# Richardson extrapolation for sequences with a $1/n$ tail

If a sequence has the form $A_n=Q_0+Q_1/n+\dots+Q_N/n^N$, then any $N+1$ consecutive terms determine its limit:

$$Q_0=\sum_{k=0}^{N}\frac{(-1)^{k+N}\,(n+k)^N A_{n+k}}{k!\,(N-k)!}.$$

If the tail is longer, and its expansion in powers of $1/n$ holds up to a remainder of order $n^{-2N-1}$ or smaller, the same sum differs from $Q_0$ by an error of order $n^{-N-1}$.

## 1. Premises and conventions

The sequence $A_n$ is real and is defined for all integers $n\ge n_0$, where $n_0\ge1$. The order $N\ge0$ of the extrapolation is a fixed integer. The coefficients $Q_j$ do not depend on $n$, and their values need not be known. Two premises are used in turn.

**Premise F (finite tail).** For all $n\ge n_0$,

$$A_n=\sum_{j=0}^{N}\frac{Q_j}{n^j}. \tag{1}$$

**Premise L (longer tail).** For some integer $M\ge N$ there is a constant $C$ such that, for all $n\ge n_0$,

$$A_n=\sum_{j=0}^{M}\frac{Q_j}{n^j}+r_n,\qquad |r_n|\le\frac{C}{n^{M+1}}. \tag{2}$$

Premise L concerns a fixed number of terms, so it does not require an infinite series in $1/n$ to converge. Under either premise $A_n\to Q_0$ as $n\to\infty$. The notation $f(n)=O(n^{-p})$ means that $n^p|f(n)|$ stays bounded as $n\to\infty$ with $N$ and $M$ held fixed.

The **extrapolant** of order $N$, starting at index $n$, is defined by

$$R_N(n)=\sum_{k=0}^{N}w_k\,A_{n+k},\qquad w_k=\frac{(-1)^{k+N}(n+k)^N}{k!\,(N-k)!}. \tag{3}$$

The weights $w_k$ depend on $n$ and $N$ but not on the data, so the extrapolant is linear in the sequence. With $0!=1$, order zero returns the sequence itself: $R_0(n)=A_n$.

The shift operator $S$ and the forward difference $\Delta=S-1$ act on a function of $n$ as

$$Sf(n)=f(n+1),\qquad \Delta f(n)=f(n+1)-f(n).$$

Both operators are linear, and $\Delta^N$ means $\Delta$ applied $N$ times.

## 2. Three properties of the forward difference

### Expansion in shifted values

The shift commutes with the identity, so the binomial theorem applies to $(S-1)^N$. Since $S^kf(n)=f(n+k)$, it gives

$$\Delta^Nf(n)=\sum_{k=0}^{N}(-1)^{N-k}\binom{N}{k}f(n+k). \tag{4}$$

### Action on polynomials

The difference of a constant is zero. For an integer $p\ge1$ the highest power cancels in

$$\Delta n^p=(n+1)^p-n^p=p\,n^{p-1}+\sum_{i=0}^{p-2}\binom{p}{i}n^i,$$

where an empty sum counts as zero. By linearity, $\Delta$ turns a polynomial of degree $p\ge1$ with leading coefficient $b$ into a polynomial of degree $p-1$ with leading coefficient $pb$. After $p$ applications, $n^p$ has therefore become the constant $p!$, and one more application gives zero. Hence

$$\Delta^Nn^p=\begin{cases}0,&p=0,1,\dots,N-1,\\ N!,&p=N.\end{cases} \tag{5}$$

### Action on a simple pole

Let $z$ be a number with $|z|<n$, and put $D_N(n)=\prod_{k=0}^{N}(n+k-z)$, so that no factor vanishes. Then

$$\Delta^N\frac{1}{n-z}=\frac{(-1)^N\,N!}{D_N(n)}. \tag{6}$$

The proof is by induction on $N$. For $N=0$ both sides equal $1/(n-z)$. For the step, note that $D_{N+1}(n)$ equals both $(n-z)\,D_N(n+1)$ and $(n+N+1-z)\,D_N(n)$. It is thus a common denominator, and

$$\frac{1}{D_N(n+1)}-\frac{1}{D_N(n)}=\frac{(n-z)-(n+N+1-z)}{D_{N+1}(n)}=-\frac{N+1}{D_{N+1}(n)}.$$

Multiplying by $(-1)^NN!$ gives (6) with $N+1$ in place of $N$, which completes the induction.

## 3. The formula for a finite tail

**Step 1: clear the denominators.** Under Premise F, multiplication by $n^N$ gives

$$n^NA_n=Q_0\,n^N+Q_1\,n^{N-1}+\dots+Q_N.$$

The right side is a polynomial in $n$, and the limit $Q_0$ is the coefficient of $n^N$.

**Step 2: remove the lower powers.** Apply $\Delta^N$ to both sides. By (5), every term containing one of $Q_1,\dots,Q_N$ is annihilated, and the first term becomes a constant:

$$\Delta^N\!\left(n^NA_n\right)=N!\,Q_0.$$

**Step 3: write out the difference.** Use (4) with $f(n)=n^NA_n$ and divide by $N!$. The binomial coefficient leaves the factor $1/[k!\,(N-k)!]$. The sign $(-1)^{N-k}$ equals $(-1)^{k+N}$, because the two exponents differ by the even number $2k$. The result is the sum in (3):

$$\frac{1}{N!}\,\Delta^N\!\left(n^NA_n\right)=\sum_{k=0}^{N}\frac{(-1)^{k+N}(n+k)^N}{k!\,(N-k)!}\,A_{n+k}=R_N(n). \tag{7}$$

Equation (7) uses no premise on the form of $A_n$, so it holds for any sequence.

**Step 4: combine.** Steps 2 and 3 give Richardson's formula. Under Premise F, for every $n\ge n_0$,

$$\boxed{\,Q_0=\sum_{k=0}^{N}\frac{(-1)^{k+N}\,(n+k)^N A_{n+k}}{k!\,(N-k)!}\,} \tag{8}$$

Written out, the first three orders are

$$R_1(n)=(n+1)A_{n+1}-nA_n,$$

$$R_2(n)=\tfrac12\left[(n+2)^2A_{n+2}-2(n+1)^2A_{n+1}+n^2A_n\right],$$

$$R_3(n)=\tfrac16\left[(n+3)^3A_{n+3}-3(n+2)^3A_{n+2}+3(n+1)^3A_{n+1}-n^3A_n\right].$$

### Sum rules and uniqueness

Each single power $A_n=n^{-j}$ with $0\le j\le N$ satisfies Premise F, with limit 1 for $j=0$ and limit 0 otherwise. Inserting these sequences into (8) gives

$$\sum_{k=0}^{N}w_k=1,\qquad \sum_{k=0}^{N}\frac{w_k}{(n+k)^j}=0\quad(j=1,\dots,N). \tag{9}$$

By the first rule, adding a constant to every $A_n$ adds the same constant to $R_N(n)$.

Any set of weights that returns $Q_0$ from $A_n,\dots,A_{n+N}$ for every sequence of the form (1) has to satisfy (9). These are $N+1$ linear equations for $N+1$ weights. Their matrix has the entries $x_k^{\,j}$ with $x_k=1/(n+k)$, so it is a Vandermonde matrix, with determinant $\prod_{k<l}(x_l-x_k)$. The $x_k$ are distinct, the determinant is nonzero, and the weights in (3) are the unique solution.

### The extrapolant as an intercept

Plot the data against $x=1/n$ and pass a polynomial of degree at most $N$ through the $N+1$ points $(x_k,A_{n+k})$. By Lagrange's interpolation formula, its value at $x=0$ is a weighted sum of the data, in which $A_{n+k}$ has the weight

$$\prod_{l\ne k}\frac{x_l}{x_l-x_k}=\prod_{l\ne k}\frac{n+k}{k-l}=\frac{(n+k)^N}{k!\,(-1)^{N-k}\,(N-k)!}=w_k.$$

In the second equality, the factors $k-l$ with $l<k$ multiply to $k!$, and those with $l>k$ multiply to $(-1)^{N-k}(N-k)!$. For any sequence, $R_N(n)$ is therefore the intercept at $1/n=0$ of the interpolating polynomial in $1/n$.

### A recurrence between orders

For $N\ge1$, each extrapolant follows from two of the next lower order:

$$R_N(n)=\frac{(n+N)\,R_{N-1}(n+1)-n\,R_{N-1}(n)}{N}. \tag{10}$$

To prove this, collect the coefficient of $A_{n+k}$ on the right side. By (3), that term enters $R_{N-1}(n+1)$ with the weight $k\,w_k/(n+k)$ and enters $R_{N-1}(n)$ with the weight $-(N-k)\,w_k/(n+k)$. These expressions vanish at $k=0$ and at $k=N$ respectively, where the term is absent from the sum concerned. The total coefficient is

$$\frac{w_k}{n+k}\cdot\frac{(n+N)k+n(N-k)}{N}=w_k,$$

which is the coefficient on the left side.

## 4. The error for a longer tail

Under Premise L, linearity splits $R_N(n)$ into three parts. The terms with $j\le N$ give $Q_0$, by (8). The other two parts come from the powers with $N<j\le M$ and from the remainder $r_n$.

### The higher powers

Write $j=N+1+m$ with $m\ge0$. For the sequence $n^{-j}$, equation (7) reads

$$\sum_{k=0}^{N}\frac{w_k}{(n+k)^{N+1+m}}=\frac{1}{N!}\,\Delta^N\frac{1}{n^{m+1}}.$$

The right side can be found for all $m$ at once from (6). For $|z|<n$ the geometric series

$$\frac{1}{n-z}=\sum_{m=0}^{\infty}\frac{z^m}{n^{m+1}}$$

converges, and so do the series with $n$ replaced by $n+1,\dots,n+N$. By (4), $\Delta^N$ is a finite linear combination of these shifted series, so it may be applied term by term. Dividing (6) by $N!$ and taking the factor $n+k$ out of each $n+k-z$ then gives

$$\sum_{m=0}^{\infty}\frac{z^m}{N!}\,\Delta^N\frac{1}{n^{m+1}}=\frac{(-1)^N}{P_N(n)}\prod_{k=0}^{N}\frac{1}{1-zx_k},$$

where

$$P_N(n)=n(n+1)\cdots(n+N).$$

Expand each factor of the product as a geometric series. The coefficient of $z^m$ is the sum of all distinct monomials of degree $m$ in $x_0,\dots,x_N$, which we call $h_m$. The first two are

$$h_0=1,\qquad h_1=\sum_{k=0}^{N}\frac{1}{n+k}.$$

Comparing the coefficients of $z^m$ on the two sides yields

$$\sum_{k=0}^{N}\frac{w_k}{(n+k)^{N+1+m}}=\frac{(-1)^N\,h_m}{P_N(n)}. \tag{11}$$

There are $\binom{N+m}{m}$ monomials of degree $m$ in $N+1$ variables, and each lies between $(n+N)^{-m}$ and $n^{-m}$. The product $P_N(n)$ lies between $n^{N+1}$ and $(n+N)^{N+1}$. Therefore

$$\binom{N+m}{m}\frac{1}{(n+N)^{N+1+m}}\le\frac{h_m}{P_N(n)}\le\binom{N+m}{m}\frac{1}{n^{N+1+m}}. \tag{12}$$

A power $n^{-j}$ with $j>N$ thus keeps its order in $1/n$ under the extrapolation. As $n\to\infty$, its coefficient is multiplied by $(-1)^N\binom{j-1}{N}$.

Adding the three parts gives an identity for the error:

$$R_N(n)-Q_0=\frac{(-1)^N}{P_N(n)}\sum_{m=0}^{M-N-1}Q_{N+1+m}\,h_m+\sum_{k=0}^{N}w_k\,r_{n+k}. \tag{13}$$

We call the first term on the right the **power part** and the second the **remainder part**. By (12), the power part is $O(n^{-N-1})$.

### The remainder

Premise L restricts the size of $r_n$ and leaves its sign free, so the remainder part is bounded through the absolute values of the weights. Define the **amplification factor**

$$\Lambda_N(n)=\sum_{k=0}^{N}|w_k|=\sum_{k=0}^{N}\frac{(n+k)^N}{k!\,(N-k)!}. \tag{14}$$

The binomial theorem gives $\sum_k1/[k!\,(N-k)!]=2^N/N!$. Together with $n\le n+k\le n+N$, this implies

$$\frac{2^Nn^N}{N!}\le\Lambda_N(n)\le\frac{2^N(n+N)^N}{N!}. \tag{15}$$

Each of $|r_n|,\dots,|r_{n+N}|$ is at most $C/n^{M+1}$, so the triangle inequality gives

$$\left|\sum_{k=0}^{N}w_k\,r_{n+k}\right|\le\frac{C\,\Lambda_N(n)}{n^{M+1}}=O\!\left(n^{N-M-1}\right). \tag{16}$$

### The order of the error

The exponent in (16) satisfies $N-M-1\le-N-1$ when $M\ge2N$. Both parts of (13) then obey the same estimate. Under Premise L with $M\ge2N$,

$$\boxed{\,R_N(n)=Q_0+O\!\left(n^{-N-1}\right)\,} \tag{17}$$

If Premise L holds with $M\ge2N+1$, the remainder part is $O(n^{-N-2})$, and so is every term of the power part with $m\ge1$. The term with $m=0$ is left, and $1/P_N(n)=n^{-N-1}+O(n^{-N-2})$. In this case the leading error is

$$R_N(n)-Q_0=\frac{(-1)^N\,Q_{N+1}}{n^{N+1}}+O\!\left(n^{-N-2}\right). \tag{18}$$

The condition $M\ge2N$ in (17) cannot be lowered. To see this, take $A_n=Q_0+(-1)^n\,n^{-M-1}$, which satisfies Premise L with $C=1$ and $Q_1=\dots=Q_M=0$. The alternation of the remainder matches that of the weights, so all terms of the remainder part have the same sign. With (15),

$$|R_N(n)-Q_0|=\sum_{k=0}^{N}\frac{|w_k|}{(n+k)^{M+1}}\ge\frac{2^N}{N!}\,\frac{n^N}{(n+N)^{M+1}}.$$

For $M<2N$, this lower bound multiplied by $n^{N+1}$ grows without limit, and (17) does not hold for that sequence.

## 5. Errors in the data

Suppose the available values are $A_n+\delta_n$, with $|\delta_n|\le\eta$. By linearity, the extrapolant changes by $\sum_kw_k\,\delta_{n+k}$, whose magnitude is at most $\eta\,\Lambda_N(n)$. The bound is reached when the $\delta_{n+k}$ have magnitude $\eta$ and alternate in sign. Reversing all their signs reverses the change, so it can be made to add to the error (13). The largest total error compatible with the premise is therefore

$$E_N(n)=|R_N(n)-Q_0|+\eta\,\Lambda_N(n). \tag{19}$$

Under the conditions of (17), the first term tends to zero as $n$ grows. By (15), the second term grows as $n^N$. For $N\ge1$ and a fixed $\eta>0$, the worst-case error $E_N(n)$ consequently has its minimum at a finite $n$.

## 6. Illustration: a charged vacancy in MgO

### The model

The crystal is represented by a uniform linear dielectric of permittivity $\varepsilon\varepsilon_0$, in SI units. The ions are taken to be relaxed around the defect, so $\varepsilon$ is the static dielectric constant, which is 9.8 for MgO at room temperature (compiled value, Hong 2013).

An oxygen vacancy is given the charge $q=Ze$, where $e$ is the elementary charge and $Z$ = 2. The charge is spread as a Gaussian,

$$\rho_1(\mathbf r)=\frac{q}{(2\pi\sigma^2)^{3/2}}\,e^{-r^2/2\sigma^2},$$

with an assumed width $\sigma$ = 0.15 nm. The supercell is a cube of edge $L=na$, built from cubic cells with an assumed edge $a$ = 0.42 nm. The boundary conditions are periodic, and a uniform background of charge $-q$ makes each supercell neutral.

The sequence $A_n$ is the electrostatic energy per supercell, for $n\ge2$. All energies below belong to this model. By (9), a further contribution to the vacancy energy that is independent of $n$ would shift the limit and all extrapolants equally and leave the errors unchanged.

### The energy of one supercell

The reciprocal lattice vectors are $\mathbf G=2\pi\boldsymbol\nu/L$, where $\boldsymbol\nu$ is a vector of three integers. The periodic array of Gaussians has the Fourier coefficients $\rho_{\mathbf G}=q\,e^{-\sigma^2G^2/2}/L^3$, and the background cancels the coefficient at $\mathbf G=0$. Poisson's equation gives the coefficients of the potential, $\phi_{\mathbf G}=\rho_{\mathbf G}/(\varepsilon\varepsilon_0G^2)$. By Parseval's theorem, the energy $\tfrac12\int\rho\,\phi\,d^3r$ of one supercell is

$$A_n=\frac{q^2}{2\varepsilon\varepsilon_0L^3}\sum_{\mathbf G\ne0}\frac{e^{-\sigma^2G^2}}{G^2}=\frac{K}{n}\sum_{\boldsymbol\nu\ne0}\frac{e^{-\pi\nu^2t_n}}{\pi\nu^2},$$

where

$$K=\frac{q^2}{8\pi\varepsilon\varepsilon_0a},\qquad t_n=\frac{4\pi\sigma^2}{n^2a^2}.$$

Each term of the last sum equals $\int_{t_n}^\infty e^{-\pi\nu^2t}\,dt$. The terms are positive, so sum and integral may be exchanged. The sum over all $\boldsymbol\nu$ factorises into three copies of $\theta(t)=\sum_{l=-\infty}^{\infty}e^{-\pi l^2t}$, and omitting $\boldsymbol\nu=0$ subtracts 1:

$$A_n=\frac{K}{n}\int_{t_n}^{\infty}\left[\theta(t)^3-1\right]dt. \tag{20}$$

### The model satisfies Premise L

For the chosen parameters $t_2$ = 0.401, so $t_n<1$ for all $n\ge2$. Split the integral (20) at $t=1$. In the lower part use Jacobi's identity $\theta(t)=t^{-1/2}\theta(1/t)$, valid for $t>0$, in the form

$$\theta(t)^3-1=\left(t^{-3/2}-1\right)+t^{-3/2}\left[\theta(1/t)^3-1\right].$$

Integrating the first bracket directly and substituting $u=1/t$ in the second term gives

$$\int_{t_n}^{1}\left[\theta(t)^3-1\right]dt=\frac{2}{\sqrt{t_n}}-3+t_n+\int_1^{1/t_n}\frac{\theta(u)^3-1}{\sqrt u}\,du.$$

Write the last integral as the integral from 1 to infinity minus the integral from $1/t_n$ to infinity. Add the upper part of (20), and collect the terms that do not depend on $n$ into $-\alpha_M$, where

$$\alpha_M=3-\int_1^\infty\left(1+u^{-1/2}\right)\left[\theta(u)^3-1\right]du.$$

Since $2/\sqrt{t_n}=na/(\sqrt\pi\,\sigma)$, multiplication by $K/n$ yields

$$A_n=Q_0+\frac{Q_1}{n}+\frac{Q_3}{n^3}+r_n, \tag{21}$$

with

$$Q_0=\frac{Ka}{\sqrt\pi\,\sigma},\qquad Q_1=-\alpha_MK,\qquad Q_3=\frac{4\pi\sigma^2K}{a^2}.$$

The remainder, integrated term by term with the substitution $v=|\boldsymbol\nu|\sqrt{\pi u}$, is

$$r_n=-\frac Kn\int_{1/t_n}^{\infty}\frac{\theta(u)^3-1}{\sqrt u}\,du=-\frac Kn\sum_{\boldsymbol\nu\ne0}\frac{1}{|\boldsymbol\nu|}\operatorname{erfc}\!\left(\frac{|\boldsymbol\nu|\,na}{2\sigma}\right), \tag{22}$$

where $\operatorname{erfc}(y)=(2/\sqrt\pi)\int_y^\infty e^{-v^2}dv$.

For $u\ge1$ and $\nu^2\ge1$ we have $e^{-\pi\nu^2u}\le e^{-\pi\nu^2}e^{-\pi(u-1)}$. Summing over $\boldsymbol\nu\ne0$ gives $\theta(u)^3-1\le B\,e^{-\pi u}$ with $B=e^\pi[\theta(1)^3-1]$, which shows that the integrals to infinity converge. On the range of integration in (22), $u^{-1/2}\le\sqrt{t_n}$, and so

$$|r_n|\le\frac{KB\sqrt{t_n}}{\pi n}\,\exp\!\left(-\frac{n^2a^2}{4\sigma^2}\right).$$

This bound decreases faster than any power of $1/n$. Premise L therefore holds for every $M\ge3$, with $Q_2=0$ and $Q_j=0$ for $j\ge4$, and (17) and (18) apply at every order $N$.

### Predicted errors

Inserting the coefficients of (21) into (13) gives the power part at each order:

| $N$ | Power part of $R_N(n)-Q_0$ |
|---|---|
| 0 | $Q_1/n+Q_3/n^3$ |
| 1 | $-Q_3\,(2n+1)/[n^2(n+1)^2]$ |
| 2 | $Q_3/[n(n+1)(n+2)]$ |
| 3 | $0$ |

Because $Q_2=0$, the errors at orders 1 and 2 both fall as $n^{-3}$, with opposite signs. At order 3 the error consists of the remainder part alone.

The plot below shows the magnitude of the power part against $n$ at orders 0, 1 and 2, for $\sigma$ = 0.15 nm and $a$ = 0.42 nm; at order 3 it vanishes and cannot appear on the logarithmic axes. The points are the full errors from numerical integration of (20), and they lie on the curves because the remainder part is small at these orders, even at $n=2$. The error of the unextrapolated energy falls only as $1/n$, while the curves for orders 1 and 2 approach the steeper $n^{-3}$ law.

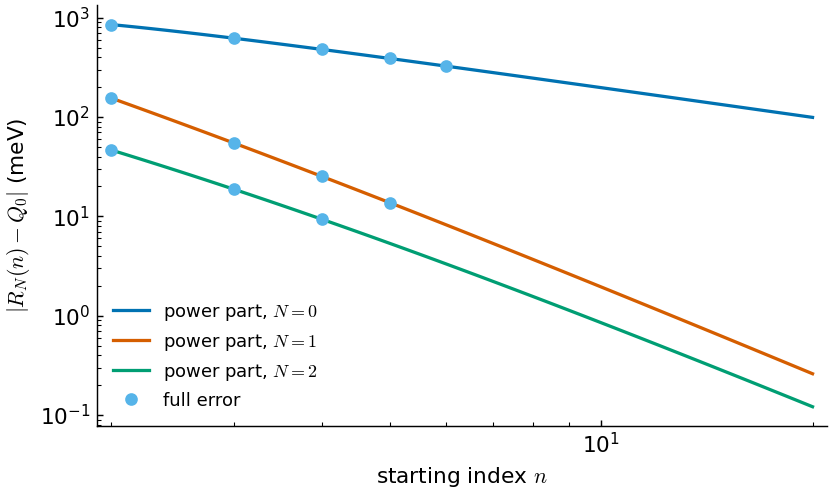

### Numbers

The parameters give $K$ = 0.6997 eV and $\alpha_M$ = 2.83730. The tail coefficients are $Q_1$ = -1.9852 eV and $Q_3$ = 1.1215 eV, and the limit to be recovered is $Q_0$ = 1.105324 eV.

In the next table, $A_n$ comes from numerical integration of (20), with no use of the expansion (21). The extrapolants are formed from these five energies by (3), before rounding.

| $n$ | $A_n$ (eV) | $R_1(n)$ (eV) | $R_2(n)$ (eV) | $R_3(n)$ (eV) |
|---|---|---|---|---|
| 2 | 0.252738 | 0.949875 | 1.151738 | 1.105534 |
| 3 | 0.485117 | 1.050806 | 1.124015 | 1.105324 |
| 4 | 0.626539 | 1.080090 | 1.114670 | |
| 5 | 0.717249 | 1.091617 | | |
| 6 | 0.779644 | | | |

The energy at $n=5$ lies 388 meV below the limit. The four cells $n=2,\dots,5$ combine to

$$R_3(2)=\tfrac16\left[5^3A_5-3\cdot4^3A_4+3\cdot3^3A_3-2^3A_2\right],$$

which lies 0.21 meV above it.

For the starting index $n=2$, the two parts of (13) are listed below, with the remainders taken from (22). At each order they add up to the error found from the first row of extrapolants.

| $N$ | Power part (meV) | Remainder part (meV) | $R_N(2)-Q_0$ (meV) | $\Lambda_N(2)$ |
|---|---|---|---|---|
| 0 | -852.428 | -0.158 | -852.586 | 1 |
| 1 | -155.764 | 0.315 | -155.449 | 5.0 |
| 2 | 46.729 | -0.315 | 46.414 | 19.0 |
| 3 | 0 | 0.210 | 0.210 | 67.7 |

The dependence on $n$ follows the prediction as well. The product $n(n+1)(n+2)\,[R_2(n)-Q_0]$ is 1.1215 eV at $n=3$ and 1.1215 eV at $n=4$, reproducing $Q_3$. At order 3, starting from $n=3$ removes $r_2$ from the sum, and the remainder part drops to 1.8 × 10⁻⁸ eV.

If each supercell energy carries an error of up to $\eta$, equation (19) decides between orders 2 and 3. At $n=2$ their worst-case errors are equal for

$$\eta_*=\frac{|R_2(2)-Q_0|-|R_3(2)-Q_0|}{\Lambda_3(2)-\Lambda_2(2)},$$

which is 0.95 meV. For $\eta>\eta_*$, order 2 has the smaller worst-case error. For $\eta<\eta_*$, order 3 has the smaller one, and as $\eta\to0$ it gives 1.1055 eV for the electrostatic energy of the isolated model vacancy, against the limit of 1.1053 eV.